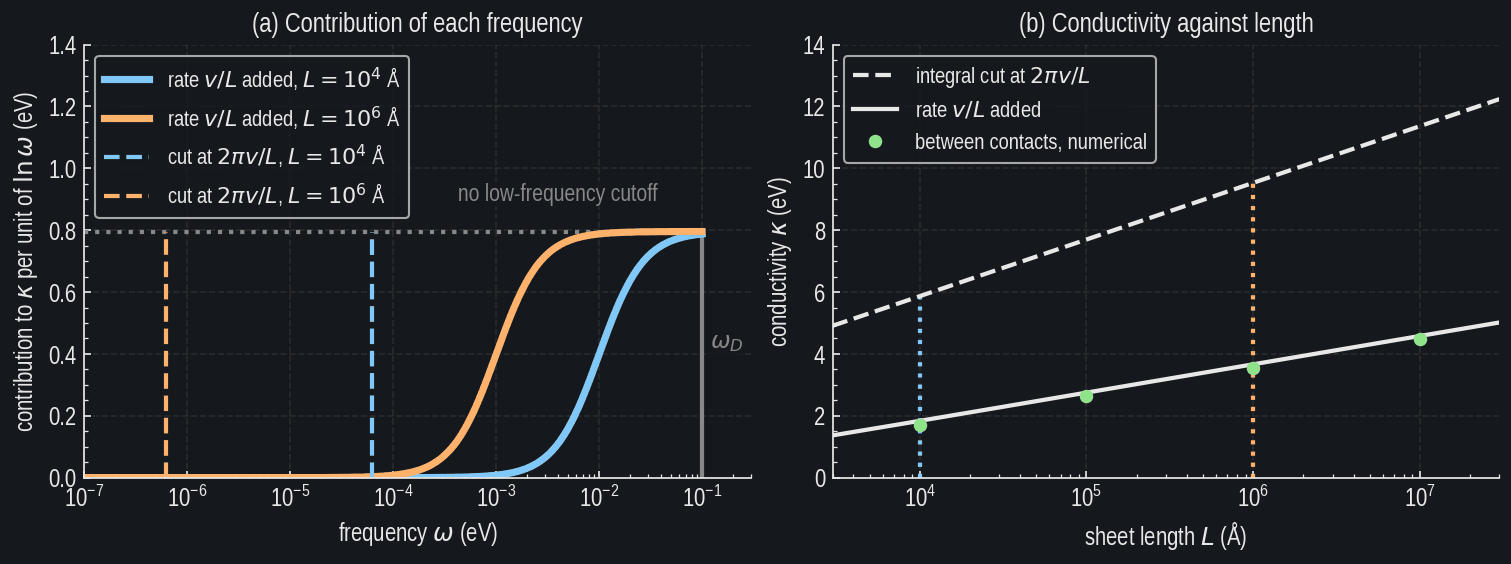

**Examiner:** This is a model sheet with one linear phonon branch, classical modes and resistive scattering at rate $A\omega^2$ down to zero frequency. Units are $\hbar=k_B=1$. How does panel (a) produce panel (b)?

**Student:** By area. Each curve in (a), integrated over $\ln\omega$ up to $\omega_D$, gives one $\kappa$. Without a low-frequency cutoff, the dotted plateau runs on forever and the area diverges. The setting is how length $L$ ends it: add a contact rate $v/L$ to the scattering, or cut at the longest wave, $2\pi v/L$.

**Examiner:** Does that choice affect the growth with $L$?

**Student:** No. Both share one plateau, so they differ by a constant offset.

**Examiner:** Compare the white lines at the blue and orange verticals in (b).

**Student:** The gap widens, from about 4 to nearly 6 eV. So the offset isn't constant.

**Examiner:** Find the cause in (a). Follow the half-height of the solid curves from blue to orange, then the dashed edges.

**Student:** The edge moves twice as many decades. Each shift, times $\ln 10$ and the plateau height, gives the added area: about 1.8 eV for the solid curves, 3.7 eV for the edges. Half-height sits where $A\omega^2=v/L$, so it moves as $L^{-1/2}$; the edge moves as $L^{-1}$.

**Examiner:** Which setting suits a sheet between contacts?

**Student:** The added rate. The green points solve the Boltzmann equation between absorbing contacts with uniform current, and they climb almost parallel to the solid line. The sharp cut belongs to a periodic box.

**Examiner:** The points sit slightly low. Would adding $2v/L$ instead repair that?

**Student:** Half-height would move right by $\sqrt2$, costing $0.8\times\tfrac12\ln 2\approx0.28$ eV at any large $L$. At the orange vertical, that exceeds the distance from line to point, so the line would land below it. The prefactor sets the height; the power of $L$ sets the slope.